# Orbital-invariant MP2: the parameters of an H₂ chain from its Wannier amplitudes

## 1. Conventions and problem

The reference $\Phi$ is a closed-shell Hartree–Fock determinant with real orthonormal orbitals, occupied $i,j,k,l$ and virtual $a,b,c$. The Fock matrix has an occupied block $F_o$ with elements $F_{ij}$, a virtual block $F_v$, and no elements between the two. Neither block need be diagonal. The lowest eigenvalue of $F_v$ lies above the highest of $F_o$ by a gap $E_g>0$.

The integrals are $K^{ij}_{ab}=(ia|jb)$ in charge-cloud notation. With spin-summed excitation operators $E_{ai}$, the first-order wave function is

$$\Psi[T]=\tfrac12\sum_{ijab}T^{ij}_{ab}E_{ai}E_{bj}\Phi,\qquad T^{ij}_{ab}=T^{ji}_{ba}.$$

$K^{ij}$ and $T^{ij}$ are matrices in the virtual indices. Sums run over all ordered pairs, and the pair energies are

$$e_{ij}=\sum_{ab}\left(2T^{ij}_{ab}-T^{ij}_{ba}\right)K^{ij}_{ab}.\tag{1}$$

**Model.** Take a ring of $N$ H₂ molecules, $N\to\infty$. Cell $n$ carries one occupied Wannier function $w_n$ and one virtual Wannier function $v_n$, so both kinds of index label cells. The assumed form of the matrices is

$$F_{ij}=\varepsilon\,\delta_{ij}-t\,\delta_{|i-j|,1},\qquad F_v=(\varepsilon+\Delta)\mathbf 1,\qquad K^{ij}_{ab}=\delta_{ia}\delta_{jb}V_{|i-j|},\tag{2}$$

with $V_n=0$ for $n\ge2$. Alternating the signs of the $w_n$ reverses $t$ and $V_1$; alternating those of the $v_n$ reverses $V_1$. Fix the signs so that $t\ge0$ and $V_1\ge0$.

**Data.** The following values are made for the exercise and stand for the rounded output of a second-order Møller–Plesset (MP2) calculation in the Wannier basis. Their errors are taken as independent.

| Datum | Value | Standard uncertainty |
|---|---|---|
| $e_0=e_{00}$ (meV) | −416 | 1 |
| $e_1=e_{01}$ (meV) | −14.7 | 0.2 |
| $\tau_0=T^{00}_{00}$ | −0.0924 | 0.0002 |
| $\tau_1=T^{10}_{00}$ | 0.00765 | 0.00005 |
| $\tau_2=T^{11}_{00}$ | −0.00126 | 0.00002 |

**Problem.** Infer $\Delta$, $t$, $V_0$ and $V_1$, with uncertainties, from the first four data, and check them against $\tau_2$. Then find what a rotation of the orbitals and a common error of the amplitudes do to the energies. All inferred values belong to model (2).

## 2. Equations in arbitrary orbitals

Let $H_0$ be the Fock operator and $H_0\Phi=E_0\Phi$. By Brillouin's theorem and the Slater–Condon rules, the excited determinants that $H$ couples to $\Phi$ are the doubles, and $H_0$ preserves the excitation level. The Hylleraas functional can therefore be taken over $\Psi[T]$:

$$J=2\langle\Psi|H|\Phi\rangle+\langle\Psi|H_0-E_0|\Psi\rangle .$$

Opposite-spin determinants have coefficients $T^{ij}_{ab}$. Same-spin determinants, with $i<j$, $a<b$ and either spin, have $T^{ij}_{ab}-T^{ij}_{ba}$. Adding the two kinds gives the overlap $\langle\Psi[X]|\Psi[Y]\rangle$ as

$$(X,Y)=\sum_{ijab}\left(2X^{ij}_{ab}-X^{ij}_{ba}\right)Y^{ij}_{ab}.\tag{3}$$

This form is symmetric. It is positive definite, since it weights the parts symmetric and antisymmetric in $a,b$ by 1 and 3. The matrix elements of $H$ between these determinants and $\Phi$ follow the same pattern with $K$ in place of $T$, so $\langle\Psi|H|\Phi\rangle=(T,K)$.

The commutator $[H_0,E_{ai}]=\sum_cF_{ca}E_{ci}-\sum_kF_{ik}E_{ak}$ gives $(H_0-E_0)\Psi[T]=\Psi[AT]$, where

$$(AT)^{ij}=F_vT^{ij}+T^{ij}F_v-\sum_k\left(F_{ik}T^{kj}+T^{ik}F_{kj}\right).\tag{4}$$

$A$ is a sum of four symmetric matrices, each acting on one index. Its eigenvalues are thus $\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j\ge2E_g$, in terms of the canonical orbital energies. It commutes with the exchange $a\leftrightarrow b$ and is therefore self-adjoint under (3). Hence

$$J[T]=2(T,K)+(T,AT),\qquad \delta J=2(\delta T,\,K+AT).\tag{5}$$

The residual $R=K+AT$ has the pair symmetry of $T$, so $\delta T$ may be taken along $R$. Stationarity then requires

$$\boxed{R^{ij}=K^{ij}+F_vT^{ij}+T^{ij}F_v-\sum_k\left(F_{ik}T^{kj}+T^{ik}F_{kj}\right)=0}\tag{6}$$

The solution is unique because $A$ is positive definite. There $(T,AT)=-(T,K)$, and

$$E_2=J[T]=(T,K)=\sum_{ij}e_{ij}.\tag{7}$$

For diagonal Fock blocks, (6) reduces to $T^{ij}_{ab}=-K^{ij}_{ab}/(\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j)$.

**Covariance.** Rotate the occupied orbitals by an orthogonal matrix $U$ and the virtual ones by an orthogonal matrix $W$:

$$F_o'=U^{\mathsf T}F_oU,\qquad F_v'=W^{\mathsf T}F_vW,\qquad K'^{ij}=\sum_{kl}U_{ki}U_{lj}\,W^{\mathsf T}K^{kl}W\equiv(OK)^{ij}.$$

Each term of (4) contracts one Fock index with one amplitude index, so $A'O=OA$. It follows that $R'[OT]=OR[T]$, and $T'=OT$ solves the rotated equations. The map $O$ is orthogonal and commutes with $a\leftrightarrow b$, so it preserves (3). Therefore $E_2'=E_2$.

A pair energy is fully contracted in $a,b$ and is unchanged by $W$. Under $U$ it behaves as a diagonal element of the matrix $\sum_{ab}(2T^{ij}_{ab}-T^{ij}_{ba})K^{kl}_{ab}$, with rows $ij$ and columns $kl$. This matrix is rotated by $U\otimes U$, which keeps its trace $E_2$ but can change its diagonal, as Section 6 shows.

**Amplitude errors.** Let trial amplitudes be $T+D$, with $T$ the solution of (6). Their residual is $R=AD$, and (5) gives

$$J[T+D]-E_2=(D,AD)=(R,A^{-1}R),\qquad 0\le J[T+D]-E_2\le\frac{(R,R)}{2E_g}.\tag{8}$$

The error of the functional is quadratic in $D$. The sum of pair energies $(T+D,K)$ has the linear error $(D,K)$. Adding $(T+D,R)$ to that sum turns it into $J$ and removes the linear term.

## 3. Forward problem

Insert (2) in (6). The level $\varepsilon$ cancels and cannot be inferred. Each virtual pair $ab$ has its own equation on the square lattice of points $(i,j)$:

$$2\Delta\,T^{ij}_{ab}+t\left(T^{i+1,j}_{ab}+T^{i-1,j}_{ab}+T^{i,j+1}_{ab}+T^{i,j-1}_{ab}\right)=-\delta_{ia}\delta_{jb}V_{|a-b|}.\tag{9}$$

Put $x=2t/\Delta$. The occupied band is $\varepsilon-2t\cos p$, so $E_g=\Delta(1-x)$, and a positive gap means $\Delta>0$ and $0\le x<1$. Fourier transformation solves (9):

$$T^{ij}_{ab}=-\frac{V_{|a-b|}}{2\Delta}\,g_{i-a,\,j-b},\qquad g_{mn}=\frac1{\pi^2}\int_0^\pi\!\!\int_0^\pi\frac{\cos mp\,\cos nq\;dp\,dq}{1+\frac x2(\cos p+\cos q)}.\tag{10}$$

The function $g_{mn}$ is even in each index and symmetric in the two. Iterating (9) in $t$ gives

$$g_{mn}=\sum_{s\ge0}\left(-\frac x4\right)^sC_s(m,n),\tag{11}$$

where $C_s(m,n)$ counts the walks of $s$ nearest-neighbour steps from the origin to $(m,n)$. Since $C_s\le4^s$, and $C_s=0$ for $s<|m|+|n|$, we have $|g_{mn}|\le x^{|m|+|n|}/(1-x)$. The Fock coupling thus creates amplitudes where the integral $K^{ij}_{ab}$ vanishes, and they fall at least exponentially with distance.

For $m=n$, extend (10) to the full periods and replace $\cos np\cos nq$ by $\cos n(p+q)$, since the product of sines averages to zero. Substitute $p=\phi+\psi$ and $q=\phi-\psi$. The denominator becomes $1+x\cos\phi\cos\psi$, and the average over $\psi$ leaves

$$g_{nn}=\frac2\pi\int_0^{\pi/2}\frac{\cos2n\phi\;d\phi}{\sqrt{1-x^2\cos^2\phi}}.$$

With $\mathcal K$ and $\mathcal E$ the complete elliptic integrals of the first and second kind of modulus $x$,

$$g_{00}=\frac2\pi\mathcal K,\qquad g_{11}=\frac{2}{\pi x^2}\left[(2-x^2)\mathcal K-2\mathcal E\right],\qquad g_{10}=\frac{1-g_{00}}x.\tag{12}$$

The last relation is (9) at the source point.

In $e_{01}$ the direct amplitude $T^{01}_{01}$ contains $g_{00}$, and the exchange amplitude $T^{01}_{10}$ contains $g_{-1,1}=g_{11}$. With $h=2g_{00}-g_{11}$, the model expresses the data as

$$(\tau_0,\tau_1,\tau_2)=-\frac{V_0}{2\Delta}(g_{00},g_{10},g_{11}),\qquad e_0=V_0\tau_0,\qquad e_1=-\frac{V_1^2h}{2\Delta}.\tag{13}$$

## 4. Inversion

The ratio of the first two amplitudes is a function of $x$:

$$\rho\equiv-\frac{\tau_1}{\tau_0}=\frac1x\left(1-\frac1{g_{00}(x)}\right).\tag{14}$$

**Uniqueness.** Closed walks have even length, so by (11) $g_{00}$ is the generating function of the return probabilities of a simple random walk. Splitting each closed walk at its first return gives $g_{00}=1+g_{00}\sum_sf_sx^s$, with first-return probabilities $f_s\ge0$ and $f_2=1/4$. Thus

$$\rho=\sum_{s=2,4,\dots}f_s\,x^{s-1}.$$

This rises strictly from 0 at $x=0$. It tends to 1 as $x\to1$, because $\mathcal K$ diverges there. Every $\rho$ between 0 and 1 therefore fixes one $x$.

The data give $\rho$ = 0.0828 and $x$ = 0.320. From (12), $g_{00}$ = 1.0272, $g_{10}$ = -0.0850 and $g_{11}$ = 0.0139. The remaining parameters follow from (13):

$$V_0=\frac{e_0}{\tau_0},\qquad \Delta=-\frac{e_0\,g_{00}}{2\tau_0^2},\qquad t=\frac{x\Delta}2,\qquad V_1=\sqrt{-\frac{2\Delta\,e_1}{h}}.\tag{15}$$

## 5. Propagation of the data errors

Work to first order in the relative errors $\hat y=\delta y/y$. The standard derivatives $x\,d\mathcal K/dx=\mathcal E/(1-x^2)-\mathcal K$ and $x\,d\mathcal E/dx=\mathcal E-\mathcal K$ give

$$\alpha\equiv\frac{d\ln g_{00}}{d\ln x}=\frac{\mathcal E}{(1-x^2)\mathcal K}-1,\qquad x\frac{dg_{11}}{dx}=\alpha g_{00}-2g_{11}.$$

The other logarithmic slopes are then

$$\lambda\equiv\frac{d\ln\rho}{d\ln x}=\frac{\alpha}{g_{00}-1}-1,\qquad \beta\equiv\frac{d\ln h}{d\ln x}=\frac{\alpha g_{00}+2g_{11}}h,$$

$$\gamma\equiv\frac{d\ln(g_{11}/g_{00})}{d\ln x}=\frac{\alpha g_{00}}{g_{11}}-2-\alpha.$$

At the inferred $x$, $\alpha$ = 0.0564, $\lambda$ = 1.07, $\beta$ = 0.0420 and $\gamma$ = 2.11. By the series for $\rho$, $\lambda$ is a weighted mean of the exponents $s-1\ge1$. The inversion of (14) therefore does not amplify the relative error of $\rho$.

Logarithmic differentiation of (14), (15) and $E_g=\Delta(1-x)$ gives

$$\hat x=\frac{\hat\tau_1-\hat\tau_0}\lambda,\qquad \hat V_0=\hat e_0-\hat\tau_0,\qquad \hat\Delta=\hat e_0-2\hat\tau_0+\alpha\hat x,$$

$$\hat t=\hat\Delta+\hat x,\qquad \hat V_1=\tfrac12\left(\hat e_1+\hat\Delta-\beta\hat x\right),\qquad \hat E_g=\hat\Delta-\frac{x}{1-x}\,\hat x.$$

The errors $\hat\Delta$ and $\hat x$ share data and are correlated. Reduce each line to the independent data $d$ first, as $\hat y=\sum_dS_{yd}\,\hat d$. The standard uncertainty then obeys

$$\left(\frac{\sigma_y}{y}\right)^2=\sum_dS_{yd}^2\left(\frac{\sigma_d}{d}\right)^2.\tag{16}$$

| $y$ | $S_{ye_0}$ | $S_{ye_1}$ | $S_{y\tau_0}$ | $S_{y\tau_1}$ | Result (eV) |
|---|---|---|---|---|---|
| $V_0$ | 1 | 0 | −1 | 0 | 4.502 ± 0.015 |
| $\Delta$ | 1 | 0 | -2.053 | 0.053 | 25.03 ± 0.13 |
| $t$ | 1 | 0 | -2.987 | 0.987 | 4.01 ± 0.04 |
| $V_1$ | 1/2 | 1/2 | -1.007 | 0.007 | 0.600 ± 0.004 |
| $E_g$ | 1 | 0 | -1.612 | -0.388 | 17.01 ± 0.08 |

The datum $\tau_0$ supplies 77 % of the variance of $\Delta$, and $e_1$ supplies 88 % of that of $V_1$.

Dropping the off-diagonal Fock elements from (6) would set $g_{00}=1$ and predict $\tau_1=\tau_2=0$. Equation (15) would then give $\Delta$ = 24.36 eV, too low by 5.2 standard uncertainties.

**Check.** The unused amplitude is predicted as $\tau_2=\tau_0g_{11}/g_{00}$, with $\hat\tau_2=\hat\tau_0+\gamma\hat x$. With (16) this gives -0.001250 ± 0.000016, against the datum −0.00126 ± 0.00002. The two agree within their combined standard uncertainty.

How do three amplitudes both fix $x$ and test the model? The plotted ratios $\rho=-\tau_1/\tau_0$ and $\tau_2/\tau_0=g_{11}/g_{00}$ depend on $x$ alone and rise steadily with it, so model (2) requires both curves to cross their data lines at the same $x$. The first crosses $\rho$ = 0.0828 at $x$ = 0.320, where the second gives 0.0135 against 0.0136 from the data.

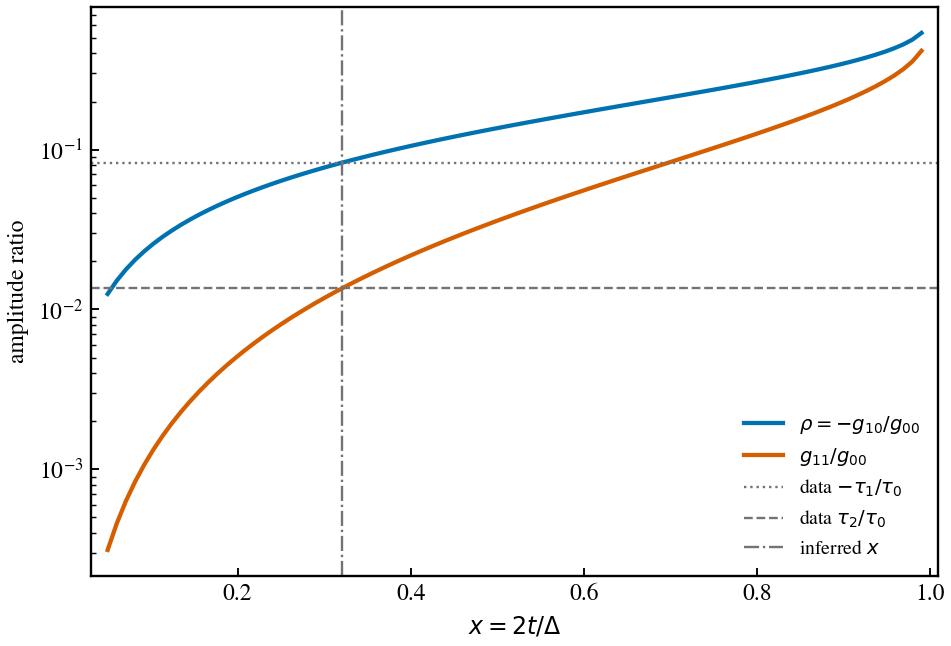

## 6. Consequences for the energies

The correlation energy per cell is $E_2/N=e_0+2e_1$ = -445.4 ± 1.1 meV, with variance $\sigma_{e_0}^2+4\sigma_{e_1}^2$.

**Rotation of two Wannier functions.** Replace $w_0,w_1$ by $w_\mu=(w_0+\mu w_1)/\sqrt2$, with $\mu=\pm1$. The rotated integrals of the pairs $\mu\nu$ vanish unless $a,b\in\{0,1\}$. For those indices, covariance and (10) give

$$K^{\mu\nu}_{ab}=\tfrac12\mu^a\nu^bV_{|a-b|},\qquad T^{\mu\nu}_{ab}=-\frac{K^{\mu\nu}_{ab}}{2\Delta}\left[g_{00}+(\mu+\nu)g_{10}+\mu\nu\,g_{11}\right].$$

Insert these in (1):

$$e_{\mu\nu}=-\frac{V_0^2+(2-\mu\nu)V_1^2}{4\Delta}\left[g_{00}+(\mu+\nu)g_{10}+\mu\nu\,g_{11}\right].$$

The inferred parameters give $e_{++}$ = -179.5 meV, $e_{--}$ = -249.6 meV and $e_{+-}=e_{-+}$ = -216.1 meV. Each differs from both $e_0$ and $e_1$. In the sum over $\mu,\nu$ the terms odd in either sign cancel, leaving

$$\sum_{\mu\nu}e_{\mu\nu}=-\frac{V_0^2g_{00}+V_1^2h}{\Delta}=2e_0+2e_1,$$

which is -861.4 meV in either basis. The pair energies that enter (15) are those of the Wannier functions of (2), whereas $E_2$ is unchanged by the rotations $U$ and $W$.

**A common amplitude error.** Suppose that, at fixed $F$ and $K$, all amplitudes are too large by a factor $1+\eta$. Then $D=\eta T$, and (7) and (8) give

$$(T+D,K)=(1+\eta)E_2,\qquad J[T+D]=(1-\eta^2)E_2.$$

For $\eta$ = 0.01, the sum of pair energies shifts by −4.5 meV per cell. The functional shifts by 0.045 meV per cell.

All five data now carry the factor $1+\eta$. By (14) and (15), $x$, $V_0$ and $V_1$ are unchanged, while $\Delta$ and $t$ are divided by $1+\eta$; the inferred $\Delta$ moves by −0.25 eV. The check on $\tau_2$ cannot reveal this error, because $(1+\eta)T$ solves (6) with $A$ replaced by $A/(1+\eta)$. This common error thus enters the Hylleraas energy in second order but the inferred $\Delta$ and $t$ in first order.